# The Marcus barrier and the Hammond position for a hop between unequal sites

## The setting and the claim

An atom in an alloy hops from a site A to an empty neighbouring site B. Inside the crystal this is a vacancy hop, with the vacancy moving from B to A; on a surface it is an adatom hop. We let the two sites differ in energy and ask how that difference changes the barrier. At each **Predict** prompt, write down an answer before reading on.

The column vector $\mathbf u$ collects $N$ displacement coordinates of the hopping atom and its neighbours. The model has two potential-energy functions, called diabatic surfaces: $V_A(\mathbf u)$ for the atom bound at A and $V_B(\mathbf u)$ for the atom bound at B. The nuclei move classically on whichever surface is lower. The difference

$$X(\mathbf u)=V_B(\mathbf u)-V_A(\mathbf u) \tag{1}$$

is the **energy gap**. A configuration belongs to A where $X>0$ and to B where $X<0$. The dividing surface $X=0$ is the **seam**.

By *equal parabolas* we mean

$$V_A=\tfrac12\mathbf u^{T}K\mathbf u,\qquad V_B=\Delta E+\tfrac12(\mathbf u-\mathbf d)^{T}K(\mathbf u-\mathbf d), \tag{2}$$

with the same symmetric, positive-definite stiffness matrix $K$ in both. The nonzero vector $\mathbf d$ leads from the minimum of $V_A$ to that of $V_B$. Our conventions are these:

- $\Delta E$ is the final site energy minus the initial one, positive for an uphill hop.
- $E_{\rm act}$ is the lowest energy on the seam, measured from the minimum of $V_A$.
- The **intrinsic barrier** $E_0$ is the value of $E_{\rm act}$ at $\Delta E=0$.
- The **crossing position** $x$ is the fraction of the straight line from $\mathbf 0$ to $\mathbf d$ at which that line meets the seam.
- A **family** of hops is generated by adding a constant to $V_B$, which changes $\Delta E$ at fixed $K$ and $\mathbf d$.
- The **Brønsted slope** is $\alpha=dE_{\rm act}/d\Delta E$ along a family.

We shall show twice that, for $|\Delta E|<4E_0$, the barrier is the Marcus quadratic

$$E_{\rm act}=E_0\left(1+\frac{\Delta E}{4E_0}\right)^2, \tag{3}$$

and that

$$x=\alpha=\frac12\left(1+\frac{\Delta E}{4E_0}\right),\qquad \frac{d\alpha}{d\Delta E}=\frac{1}{8E_0}. \tag{4}$$

The first route locates a point on a potential-energy surface. The second finds the probability that thermal motion closes the gap.

## Route 1: the geometry of the crossing

### Step 1. Find the seam

Define the **reorganisation energy**

$$\lambda=\tfrac12\mathbf d^{T}K\mathbf d. \tag{5}$$

It is the cost of moving all the atoms to their final positions while staying on $V_A$, and it is positive because $K$ is positive definite.

> **Predict.** Both surfaces are quadratic in $\mathbf u$. Is the seam curved or flat?

Expand $V_B$, using the symmetry of $K$ to combine the two cross terms. The term $\tfrac12\mathbf u^TK\mathbf u$ appears in both surfaces and cancels in their difference:

$$X=\Delta E+\lambda-\mathbf d^{T}K\mathbf u. \tag{6}$$

The gap is linear in $\mathbf u$, so the seam is flat: it is a hyperplane with normal $K\mathbf d$.

### Step 2. Choose a reaction coordinate

Equation (6) depends on a single combination of the coordinates. Normalise that combination and call the remainder $\mathbf w$:

$$s=\frac{\mathbf d^{T}K\mathbf u}{2\lambda},\qquad \mathbf w=\mathbf u-s\,\mathbf d.$$

Then $s=0$ at the minimum of A and $s=1$ at the minimum of B.

> **Predict.** When $\mathbf u=s\mathbf d+\mathbf w$ is inserted in (2), does a term coupling $s$ to $\mathbf w$ survive?

Such a term is proportional to $\mathbf d^TK\mathbf w=2\lambda s-2\lambda s$, which is zero. The surfaces therefore separate:

$$V_A=\lambda s^2+\tfrac12\mathbf w^{T}K\mathbf w,\qquad V_B=\Delta E+\lambda(1-s)^2+\tfrac12\mathbf w^{T}K\mathbf w. \tag{7}$$

The remaining $N-1$ directions add the same non-negative energy to both surfaces. At each $s$ the lowest energy is found at $\mathbf w=\mathbf 0$, and the problem reduces to two parabolas in $s$.

### Step 3. Locate the crossing

> **Predict.** Raise the parabola of B. Does the crossing move towards A or towards B?

Set the two energies equal at $s=x$:

$$\lambda x^2=\Delta E+\lambda(1-2x+x^2).$$

The terms in $x^2$ cancel, leaving a single solution,

$$x=\frac12\left(1+\frac{\Delta E}{\lambda}\right). \tag{8}$$

Raising B moves the crossing towards B. A downhill hop has an early crossing, $x<1/2$, and an uphill hop has a late one, $x>1/2$. In both cases the crossing lies closer to the site of higher energy. This is Hammond's rule, with (8) giving the size of the shift.

### Step 4. Find the height

> **Predict.** Could a detour with $\mathbf w\ne\mathbf 0$ connect the two minima over a lower barrier?

Take $|\Delta E|<\lambda$, so that $0<x<1$ and the minima lie on opposite sides of the seam. Every continuous path between them meets the seam, where by (7) the energy is at least $\lambda x^2$. The straight path rises along $\lambda s^2$ to this value and then falls along the other parabola. No detour does better, and the barrier is

$$E_{\rm act}=\lambda x^2=\frac{(\lambda+\Delta E)^2}{4\lambda}. \tag{9}$$

Setting $\Delta E=0$ gives $E_0=\lambda/4$. Substituting $\lambda=4E_0$ turns (9) into (3), and (8) into the crossing position stated in (4).

### Step 5. Find the slope

> **Predict.** Site B is raised by a small amount. What fraction of that amount appears in the forward barrier?

Write the two curves more generally as $f_A(s)$ and $\Delta E+f_B(s)$, with both functions differentiable and zero at their own minima. The crossing obeys $f_A(x)=\Delta E+f_B(x)$. Differentiation along the family gives

$$\left[f_A'(x)-f_B'(x)\right]\frac{dx}{d\Delta E}=1.$$

Since $E_{\rm act}=f_A(x)$, the chain rule yields

$$\alpha=\frac{f_A'(x)}{f_A'(x)-f_B'(x)}. \tag{10}$$

For equal parabolas $f_A'=2\lambda x$ and $f_B'=-2\lambda(1-x)$. The denominator is $2\lambda$ wherever the crossing lies, so

$$\alpha=x,\qquad \frac{d\alpha}{d\Delta E}=\frac{1}{2\lambda}=\frac{1}{8E_0}.$$

This completes (4). A ratio of energy changes equals a fraction of a distance because each restoring force is proportional to the distance from its own minimum, with the same constant on both sides.

## Route 2: the statistics of the energy gap

### Step 1. Replace the surfaces by distributions

Set aside the form (2) and the crossing just found. Let $V_A$ and $V_B$ be any two potentials of the same coordinates with finite configuration integrals

$$Z_i=\int e^{-\beta V_i}\,d\mathbf u,\qquad i=A,B,$$

where $\beta=1/k_BT$, $T$ is the temperature and $k_B$ is Boltzmann's constant. The masses are the same in both states, so the momentum integrals cancel from the free-energy difference, which is $\Delta F=-k_BT\ln(Z_B/Z_A)$.

In classical canonical equilibrium on surface $i$, the gap has the probability density

$$p_i(X)=\frac1{Z_i}\int\delta\big(X-V_B(\mathbf u)+V_A(\mathbf u)\big)\,e^{-\beta V_i(\mathbf u)}\,d\mathbf u. \tag{11}$$

Each integral runs over all configurations, including those in which surface $i$ is the upper one. The premise of this route is that $p_A$ is Gaussian, with mean $\mu$ and variance $\sigma^2>0$:

$$p_A(X)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(X-\mu)^2}{2\sigma^2}\right]. \tag{12}$$

### Step 2. Relate the two distributions

> **Predict.** Having chosen $p_A$, are we still free to choose the mean and width of $p_B$?

We are not. The delta function in (11) enforces $V_B=V_A+X$, so the factor $e^{-\beta V_B}$ can be replaced by $e^{-\beta X}e^{-\beta V_A}$. Taking $e^{-\beta X}$ outside the integral and using $Z_A/Z_B=e^{\beta\Delta F}$ gives

$$p_B(X)=e^{\beta(\Delta F-X)}\,p_A(X). \tag{13}$$

This identity follows from the definitions, without the Gaussian premise.

> **Predict.** Multiplying a Gaussian by $e^{-\beta X}$ changes which of these: its centre, its width, its area?

Complete the square in the exponent:

$$-\frac{(X-\mu)^2}{2\sigma^2}-\beta X=-\frac{(X-\mu+\beta\sigma^2)^2}{2\sigma^2}-\beta\mu+\frac{\beta^2\sigma^2}{2}.$$

The centre moves down by $\beta\sigma^2$, the width is unchanged, and the area is multiplied by $\exp(-\beta\mu+\beta^2\sigma^2/2)$. Because $p_B$ has unit area, that factor must cancel $e^{\beta\Delta F}$ in (13). Hence $\Delta F=\mu-\beta\sigma^2/2$. Define an energy from the fluctuations,

$$\Lambda=\frac{\sigma^2}{2k_BT}. \tag{14}$$

The mean gaps in the two states are then

$$\langle X\rangle_A=\mu=\Delta F+\Lambda,\qquad \langle X\rangle_B=\mu-2\Lambda=\Delta F-\Lambda. \tag{15}$$

### Step 3. Turn probabilities into free energies

Define free-energy profiles along $X$ from the statistical weights $Z_ip_i(X)$, with a common zero at the most probable gap of A:

$$G_i(X)=-k_BT\ln\frac{Z_i\,p_i(X)}{Z_A\,p_A(\mu)}.$$

> **Predict.** At what value of $X$ do the two profiles cross?

Equation (13) gives $G_B(X)=G_A(X)+X$, so they cross at $X=0$, on the seam. Inserting (12) and using (14) and (15), we find

$$G_A=\frac{(X-\mu)^2}{4\Lambda},\qquad G_B=\Delta F+\frac{(X-\mu+2\Lambda)^2}{4\Lambda}. \tag{16}$$

Two parabolas of equal curvature have appeared as a consequence of the Gaussian premise. For $|\Delta F|<\Lambda$ their minima lie on opposite sides of $X=0$. The free-energy cost of closing the gap from A is

$$G_{\rm act}=G_A(0)=\frac{\mu^2}{4\Lambda}=\frac{(\Lambda+\Delta F)^2}{4\Lambda}. \tag{17}$$

### Step 4. Read off position and slope

Between the two states the mean gap falls from $\mu$ to $\mu-2\Lambda$. It passes zero after the fraction

$$x_G=\frac{\mu}{2\Lambda}=\frac12\left(1+\frac{\Delta F}{\Lambda}\right) \tag{18}$$

of that change.

> **Predict.** Add a constant $\epsilon$ to $V_B$. What happens to $\mu$, $\sigma$ and $\Delta F$?

The Boltzmann weights on $V_A$ are untouched, while the gap of every configuration grows by $\epsilon$. The distribution $p_A$ therefore shifts rigidly: $\mu$ grows by $\epsilon$, and $\sigma$ and $\Lambda$ stay fixed. By (15), $\Delta F$ also grows by $\epsilon$. Differentiating (17) along the family at fixed temperature gives

$$\alpha_G=\frac{dG_{\rm act}}{d\Delta F}=\frac{\mu}{2\Lambda}=x_G,\qquad \frac{d\alpha_G}{d\Delta F}=\frac1{2\Lambda}. \tag{19}$$

### Step 5. Apply the result to equal parabolas

> **Predict.** For the surfaces (2), does $\Lambda$ depend on temperature?

With $V_A$ from (2), the Boltzmann distribution of $\mathbf u$ is a multivariate Gaussian with zero mean and covariance matrix $k_BT\,K^{-1}$. Subtracting the two surfaces gives the linear gap (6), an expansion that uses no crossing point. A linear function of Gaussian variables is Gaussian, so premise (12) holds, with

$$\mu=\Delta E+\lambda,\qquad \sigma^2=k_BT\,\mathbf d^TKK^{-1}K\mathbf d=2\lambda k_BT.$$

The temperature cancels from (14), leaving $\Lambda=\lambda$, and (15) then gives $\Delta F=\Delta E$.

It remains to identify $G_{\rm act}$ with the lowest energy on the seam. By (11), $p_A(0)/p_A(\mu)$ is a ratio of Boltzmann integrals over two parallel hyperplanes. By Laplace's method, $-k_BT$ times its logarithm tends, as $T\to0$, to the difference between the lowest values of $V_A$ on them. The plane $X=\mu$ contains $\mathbf u=\mathbf 0$, where $V_A=0$, so the limit is $E_{\rm act}$. Since (17) is now independent of temperature, $G_{\rm act}=E_{\rm act}$ at every $T$.

Along the straight line from $\mathbf 0$ to $\mathbf d$ the gap falls linearly from $\mu$ to $\mu-2\lambda$, so $x_G=x$. Equations (17) to (19), with $\Lambda=\lambda=4E_0$, are therefore (3) and (4).

## Using the result

### The reverse hop

> **Predict.** Can the forward and reverse barriers of one hop determine $E_0$ and $x$?

The reverse hop crosses the same seam from a starting energy $\Delta E$, so

$$E_{\rm rev}=E_{\rm act}-\Delta E=\lambda(1-x)^2.$$

With $E_{\rm act}=\lambda x^2$ and $0<x<1$, the square roots of the two barriers add up to $\sqrt\lambda$. Hence

$$E_0=\tfrac14\left(\sqrt{E_{\rm act}}+\sqrt{E_{\rm rev}}\right)^2,\qquad x=\frac{\sqrt{E_{\rm act}}}{\sqrt{E_{\rm act}}+\sqrt{E_{\rm rev}}}.$$

### The hopping rate

Assume classical transition-state theory: region A is in equilibrium, and each passage from A through the seam counts as a hop. Give every coordinate the same mass $M$. The velocity $\dot X=-\mathbf d^TK\dot{\mathbf u}$ is then Gaussian, independent of position, with zero mean and variance $\sigma_v^2=k_BT|K\mathbf d|^2/M$. Averaging $-\dot X$ with zero weight for positive $\dot X$ gives $\sigma_v/\sqrt{2\pi}$.

The density of $X$ within region A is $p_A/P_A$, where

$$P_A=\int_0^\infty p_A\,dX=\tfrac12\left[1+\operatorname{erf}\sqrt{\beta E_{\rm act}}\right].$$

Multiplying the density at the seam by the one-way speed gives the rate

$$\Gamma=\frac{\omega}{2\pi}\,\frac{e^{-\beta E_{\rm act}}}{P_A},\qquad \omega^2=\frac{\sigma_v^2}{\sigma^2}=\frac{|K\mathbf d|^2}{2\lambda M}. \tag{20}$$

The frequency $\omega$ is constant along a family, so $\alpha=-k_BT\,d\ln(\Gamma P_A)/d\Delta E$.

### A model vacancy hop

Take a model of an alloy metal line with two coordinates: the displacement of the hopping atom and that of one neighbour. All its parameters are assumed. The stiffnesses are $K_{11}$ = 0.8 eV/Å², $K_{22}$ = 4 eV/Å² and $K_{12}$ = −0.4 eV/Å². The displacements are $d_1$ = 2.5 Å and $d_2$ = 0.2 Å, and the mass is 60 amu.

Equation (5) gives $\lambda$ = 2.38 eV, so the model has $E_0$ = 0.595 eV and $d\alpha/d\Delta E$ = 0.210 per eV.

> **Predict.** As $\Delta E$ rises in equal steps, does the barrier rise in equal steps too?

| $\Delta E$ (eV) | $x=\alpha$ | $E_{\rm act}$ (eV) | $E_{\rm rev}$ (eV) |
|---|---|---|---|
| -0.6 | 0.374 | 0.333 | 0.933 |
| -0.3 | 0.437 | 0.454 | 0.754 |
| 0 | 1/2 | 0.595 | 0.595 |
| 0.3 | 0.563 | 0.754 | 0.454 |
| 0.6 | 0.626 | 0.933 | 0.333 |

Each rise exceeds the previous one by the step squared divided by $8E_0$, here 18.9 meV. Expanding (3) shows the term responsible:

$$E_{\rm act}=E_0+\frac{\Delta E}{2}+\frac{\Delta E^2}{16E_0}.$$

A rule that adds half the site-energy difference to $E_0$ therefore underestimates the model's barrier for both uphill and downhill hops. At $\Delta E$ = 0.3 eV the omitted term is 9.45 meV. At $T$ = 600 K, omitting it makes $e^{-\beta E_{\rm act}}$ too large by a factor of 1.20. For this hop, (20) gives $\omega/2\pi$ = 1.79 × 10¹² s⁻¹ and $\Gamma$ = 8.2 × 10⁵ s⁻¹.

Compared with the linear rule $E_0+\Delta E/2$, the Marcus barrier (3) is higher on both sides of $\Delta E=0$, where the two touch with slope 1/2. The plot follows both along the model's family, with $E_0$ = 0.595 eV held fixed, over nearly the whole range $|\Delta E|<4E_0$. The slope of the Marcus curve, which is also the crossing position $x$, grows from near 0 to near 1, and its barrier stays positive, whereas the linear rule gives a negative barrier below $\Delta E=-2E_0$ = −1.19 eV.

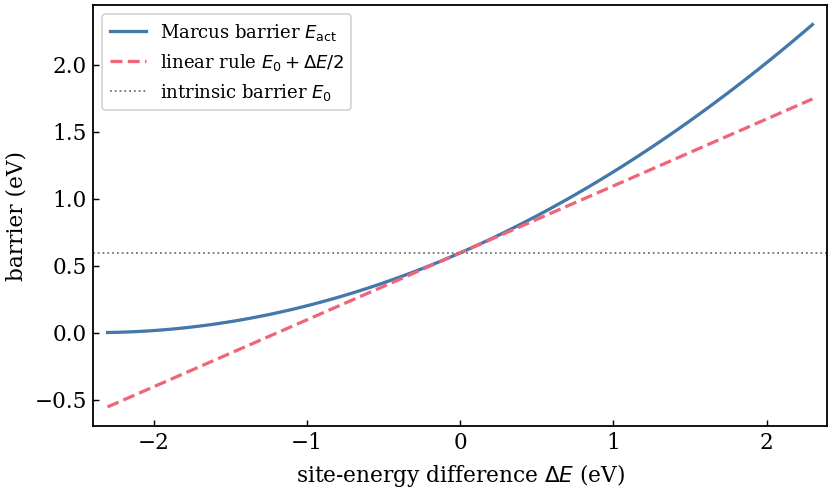

## What each route assumes

### Route 1: the shape of the surfaces

Route 1 assumes two harmonic surfaces with the same stiffness matrix. It uses no temperature and no equilibrium distribution, and it delivers a potential-energy barrier together with the configuration $x\mathbf d$ at its top.

> **Predict.** If the two curvatures differ, is $\alpha$ still equal to $x$?

Take one coordinate, with $f_A=\lambda_As^2$ and $f_B=\lambda_B(1-s)^2$. Equation (10) becomes

$$\alpha=\frac{\lambda_Ax}{\lambda_Ax+\lambda_B(1-x)}.$$

For $0<x<1$, setting this equal to $x$ requires $\lambda_A=\lambda_B$. With $\lambda_B=4\lambda_A$ and $\Delta E=0$, the crossing between the minima is at $x=2/3$, whereas $\alpha=1/3$.

The direction of the Hammond shift needs less. If $f_A'>0$ and $f_B'<0$ at the crossing, Step 5 of Route 1 gives $dx/d\Delta E>0$ and $0<\alpha<1$, whatever the shapes of the curves.

### Route 2: the distribution of one variable

Route 2 assumes classical canonical equilibrium and a Gaussian gap in state A. It delivers a free-energy barrier and a position along $X$, with $\Delta F$ and $\Lambda$ taken at the temperature in question. Identifying these with the mechanical quantities took the surfaces (2) as a further premise.

The equal parabolas (2) are sufficient for a Gaussian gap, but they are not necessary. Add to both surfaces in (2) the same anharmonic potential of an extra coordinate, with a finite Boltzmann integral. That integral cancels from (11), and (16) to (19) are unchanged. The example with $\lambda_B=4\lambda_A$, in contrast, violates the premise: its gap is a quadratic in $s$ that is bounded below, and a Gaussian variable has no lower bound.

> **Predict.** Is it enough for $p_A$ to be Gaussian near its peak?

It is not. Equation (17) uses $p_A$ at $X=0$, which lies $\mu/\sigma=\sqrt{2\beta G_{\rm act}}$ standard deviations from the mean. The normalisation of $p_B$ uses $p_A$ around $X=\mu-2\Lambda$, which lies $2\Lambda/\sigma$ standard deviations from it. For the model hop at $\Delta E$ = 0.3 eV and 600 K, these distances are 5.4 and 9.6. The premise is thus a statement about the tail as well as the peak.

### Premises that both routes share

**The nuclei move on the lower of two uncoupled surfaces.** To see what this premise does, couple the surfaces (2) by a constant off-diagonal energy $J$ in a two-state Hamiltonian, with $0<J<\lambda/2$. For $\Delta E=0$, $\mathbf w=\mathbf 0$ and $y=s-1/2$, the lower eigenvalue is

$$W(y)=\frac\lambda4+\lambda y^2-\sqrt{\lambda^2y^2+J^2}.$$

It has a maximum $\lambda/4-J$ at $y=0$. Its minima lie where the square root equals $\lambda/2$ and have the energy $-J^2/\lambda$. The barrier is the difference, $(\lambda/4)(1-2J/\lambda)^2$, so the relation $E_0=\lambda/4$ belongs to the limit $J\to0$.

**The intrinsic barrier is constant along the family.** Suppose that changing the alloy neighbours alters $E_0$ as well as $\Delta E$. Equation (3) still holds for each hop with equal parabolas. Since $\partial E_{\rm act}/\partial E_0=1-(\Delta E/4E_0)^2=4x(1-x)$, the slope across such a series is

$$\frac{dE_{\rm act}}{d\Delta E}=x+4x(1-x)\frac{dE_0}{d\Delta E}.$$

Reading that slope as the crossing position requires the second term to vanish.

**The seam lies between the minima.**

> **Predict.** Equation (3) rises again as $\Delta E$ falls below $-4E_0$. Does the hop acquire a new barrier?

By (6), the gap at the minimum of $V_A$ is $\Delta E+4E_0$. At $\Delta E=-4E_0$ the seam reaches that minimum, and $x$, $\alpha$ and $E_{\rm act}$ all vanish. For lower $\Delta E$ the minimum of $V_A$ lies above $V_B$, so the lower surface has no well at A from which to hop. The same argument removes the well at B for $\Delta E\ge4E_0$. Equations (3) and (4) therefore describe a hop between two stable sites in the range $|\Delta E|<4E_0$.